Shakedown limit and hysteresis work of a film in wafer-curvature cycling

Dear colleague,

A film that yields at a constant stress Y can respond to a repeated temperature cycle in two ways. Either plastic flow ends within the first cycle, or the film flows twice in every cycle. With M the biaxial modulus of the film, Δα the expansion mismatch and ΔT the full temperature range, the first case holds for

|Δα| ΔT ≤ 2Y/M.

Beyond this limit the film dissipates, per unit volume and cycle from the second cycle on,

W = 4Y (|Δα| ΔT − 2Y/M).

I derive both statements below, connect W to the area of your curvature loop, and then put in numbers for aluminium on SiC.

PREMISES

(a) The film has thickness h_f and the substrate thickness h_s. Both are laterally uniform and share one temperature T. Away from the edges the film carries the same stress σ in both in-plane directions, tension counted positive, and no stress along its normal.

(b) The film is bonded to the substrate. Its in-plane strain is the free thermal strain of the substrate, which is the limit M h_f/(M_s h_s) → 0, with M_s the biaxial modulus of the substrate.

(c) The elastic response is linear and isotropic in the plane. M, M_s and the expansion coefficients α_f (film) and α_s (substrate) are constants, and Δα = α_f − α_s is not zero.

(d) The film is elastic-perfectly plastic: |σ| ≤ Y. The in-plane plastic strain ε_p, equal in both directions, changes when |σ| = Y and then with the sign of σ. There is no hardening and no time-dependent relaxation. For principal stresses (σ, σ, 0) the von Mises equivalent stress is |σ|, so Y is also the uniaxial yield stress of a von Mises film.

(e) The free energy depends on elastic strain and temperature, not on ε_p. All plastic work is therefore dissipated.

(f) Each cycle runs monotonically from T_min to T_max and back, with ΔT = T_max − T_min. The first cycle starts at T_min with some stress σ₀ between −Y and Y.

STEP 1: FROM TEMPERATURE TO STRESS

The in-plane strain of the film is the sum of its elastic, thermal and plastic parts. By (b), a change dT gives

α_s dT = dσ/M + α_f dT + dε_p,

and hence

dσ = −M (Δα dT + dε_p).   (1)

Without plastic flow, a full heating or cooling stroke changes the stress by the magnitude

S = M |Δα| ΔT.   (2)

I take Δα > 0 first. Heating then drives the stress towards compression. If it reaches −Y, further elastic loading would violate |σ| ≤ Y, so dσ = 0, and (1) gives dε_p = −Δα dT < 0. This has the sign of σ, as (d) demands. When the temperature reverses, continued flow at −Y would need dε_p > 0, which (d) forbids. The film therefore unloads elastically. The same argument with signs reversed applies at +Y.

STEP 2: STRESS AT THE TURNING POINTS

During heating the stress falls linearly until it meets −Y, and then stays there. During cooling it rises linearly until it meets +Y, and then stays there. The stresses at the end of the first heating and the first cooling are thus

σ₁ = max(σ₀ − S, −Y),   (3)
σ₂ = min(σ₁ + S, Y).   (4)

Later cycles repeat these two maps.

STEP 3: THE SHAKEDOWN LIMIT

Suppose S ≤ 2Y. There are two possibilities for the first heating.

If σ₀ − S ≥ −Y, the film does not flow on heating, and cooling returns it to σ₀. The cycle is elastic from the start.

If σ₀ − S < −Y, the film flows and ends at σ₁ = −Y. Cooling would raise the stress elastically to −Y + S, which is at most +Y. Cooling therefore adds no plastic strain, and the next heating retraces the same line down to −Y. All later cycles are elastic, between −Y and S − Y.

Suppose instead S > 2Y. Since σ₀ ≤ Y, we have σ₀ − S < −Y, so the first heating ends in flow at −Y. Since −Y + S > Y, the cooling ends in flow at +Y. The next heating starts from +Y and flows again, and so on in every cycle.

Elastic cycling after the first cycle thus occurs if and only if S ≤ 2Y, that is,

|Δα| ΔT ≤ 2Y/M.   (5)

The factor 2 arises because the elastic interval reaches from −Y to +Y. The initial stress σ₀ affects the first cycle but not the limit.

STEP 4: PLASTIC STRAIN IN THE STEADY LOOP

For S > 2Y, follow a heating stroke that starts at +Y. The elastic passage from +Y to −Y takes the temperature interval

δT = 2Y/(M |Δα|).   (6)

Over the remaining interval ΔT − δT the film flows at −Y. By (1), its plastic strain changes by −p, where

p = |Δα| (ΔT − δT) = |Δα| ΔT − 2Y/M.   (7)

Cooling reverses the sequence: an elastic passage over δT, then flow at +Y with plastic strain +p. The net plastic strain over the cycle is zero, so the loop closes.

STEP 5: DISSIPATED WORK

The plastic work per unit volume is the sum of stress times plastic strain increment over the three principal directions. The two in-plane directions contribute σ dε_p each, and the normal direction contributes nothing because its stress is zero:

dW = 2σ dε_p.   (8)

Heating gives 2(−Y)(−p) = 2Yp, and cooling gives 2(Y)(p) = 2Yp. Together,

W = 4Yp = 4Y (|Δα| ΔT − 2Y/M).   (9)

One factor 2 counts the in-plane directions, the other the two strokes. For Δα < 0, heating and cooling exchange roles, and (5) and (9) keep their form with |Δα|. At the limit (5), W goes to zero continuously.

STEP 6: READING THE WORK FROM THE CURVATURE LOOP

Solve (1) for dε_p and insert it in (8):

dW = −2Δα σ dT − (2/M) σ dσ.

Over a closed cycle the last term integrates to zero, because σ dσ is the differential of σ²/2. Let A be the area enclosed by the loop in the plane of stress against temperature. For Δα > 0 the heating branch lies below the cooling branch, so ∮σ dT = −A. For Δα < 0 the sign is reversed. In both cases

W = 2 |Δα| A.   (10)

The loop of Step 4 is a parallelogram of height 2Y and horizontal width ΔT − δT. Its area is A = 2Y(ΔT − δT), and (10) then reproduces (9).

To pass to curvature, let z run from the substrate mid-plane towards the film, and let κ be positive when the film lies on the concave side. I assume small deflections and a wafer that is flat at σ = 0. Apart from the uniform thermal strain, the substrate strain is ε₀ − κz. The film exerts a force σh_f per unit width at z = h_s/2. Force and moment balance read

M_s h_s ε₀ + σ h_f = 0,
−M_s κ h_s³/12 + σ h_f h_s/2 = 0.

The second gives Stoney's relation,

κ = 6σ h_f/(M_s h_s²).   (11)

The area A_κ of the loop in the plane of curvature against temperature is therefore A multiplied by 6h_f/(M_s h_s²). With (10), the work per unit wafer area and cycle is

W h_f = |Δα| M_s h_s² A_κ/3.   (12)

Neither the film thickness nor the film modulus appears on the right-hand side.

The two balances also show what premise (b) drops. At the film side the substrate strain caused by the film is ε₀ − κh_s/2 = −4σh_f/(M_s h_s). Its magnitude relative to the elastic film strain σ/M is 4M h_f/(M_s h_s).

ILLUSTRATION: ALUMINIUM METALLISATION ON A SiC POWER DEVICE

The device is cycled over ΔT = 150 K. For the film I use compiled values for bulk aluminium: C₁₁ = 106.75 GPa, C₁₂ = 60.41 GPa and C₄₄ = 28.34 GPa at room temperature (D. N. Blaschke), and α_f = 23.1 ppm/K at 293 K (Kaye and Laby Online, NPL). In keeping with (c), they are held constant through the cycle.

The remaining parameters are assumed: a (111) plane parallel to the wafer in every grain, Y = 100 MPa, h_f = 5000 nm, and for the SiC substrate α_s = 4 ppm/K, M_s = 500 GPa and h_s = 0.35 mm. The results below belong to this model.

First, the modulus. Let the film have in-plane strain e and normal strain e + 3q along [111]. In the cubic axes each diagonal strain is e + q and each off-diagonal tensor strain is q. With B = C₁₁ + 2C₁₂, each diagonal stress is B(e + q) and each off-diagonal stress is 2C₄₄q. The normal stress along [111] is the diagonal stress plus twice the off-diagonal stress. Setting it to zero gives

B(e + q) + 4C₄₄ q = 0, so q = −Be/(B + 4C₄₄).

The stress in any direction within the plane is the diagonal minus the off-diagonal stress, which equals −6C₄₄q. Division by e gives

M = 6C₄₄ B/(B + 4C₄₄) = 114 GPa.

The mismatch strain over the cycle is |Δα|ΔT = 0.00286, and the elastic stress range is S = 325 MPa. This exceeds 2Y = 200 MPa, so the model film does not shake down. It would do so for temperature ranges up to δT = 92.3 K or, at the given range, for a yield stress of at least S/2 = 163 MPa.

The plastic strain per stroke is p = 0.00110, and (9) gives

W = 0.441 J/cm³ per cycle,

or W h_f = 2.21 J/m² of wafer area per cycle.

Of two films that differ only in yield stress, the weaker one starts to dissipate at a smaller temperature range, but the stronger one dissipates more once the range is large enough. The plot shows this for Y = 50, 100 and 150 MPa, with M and Δα held at the values above. Each curve is zero up to its shakedown limit (5) and then follows (9), with a slope that grows with Y.

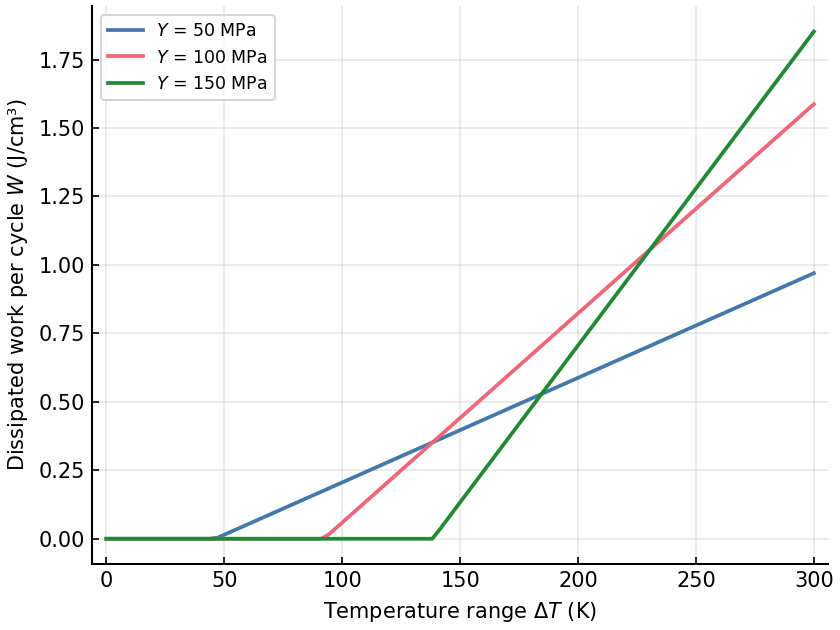

In your curvature plot the loop has a height of 0.0980 m⁻¹ and an area A_κ = 5.66 K/m. Inserting this area in (12) returns the same work per wafer area. The strain ratio 4M h_f/(M_s h_s) dropped by premise (b) is 0.0130 for these parameters.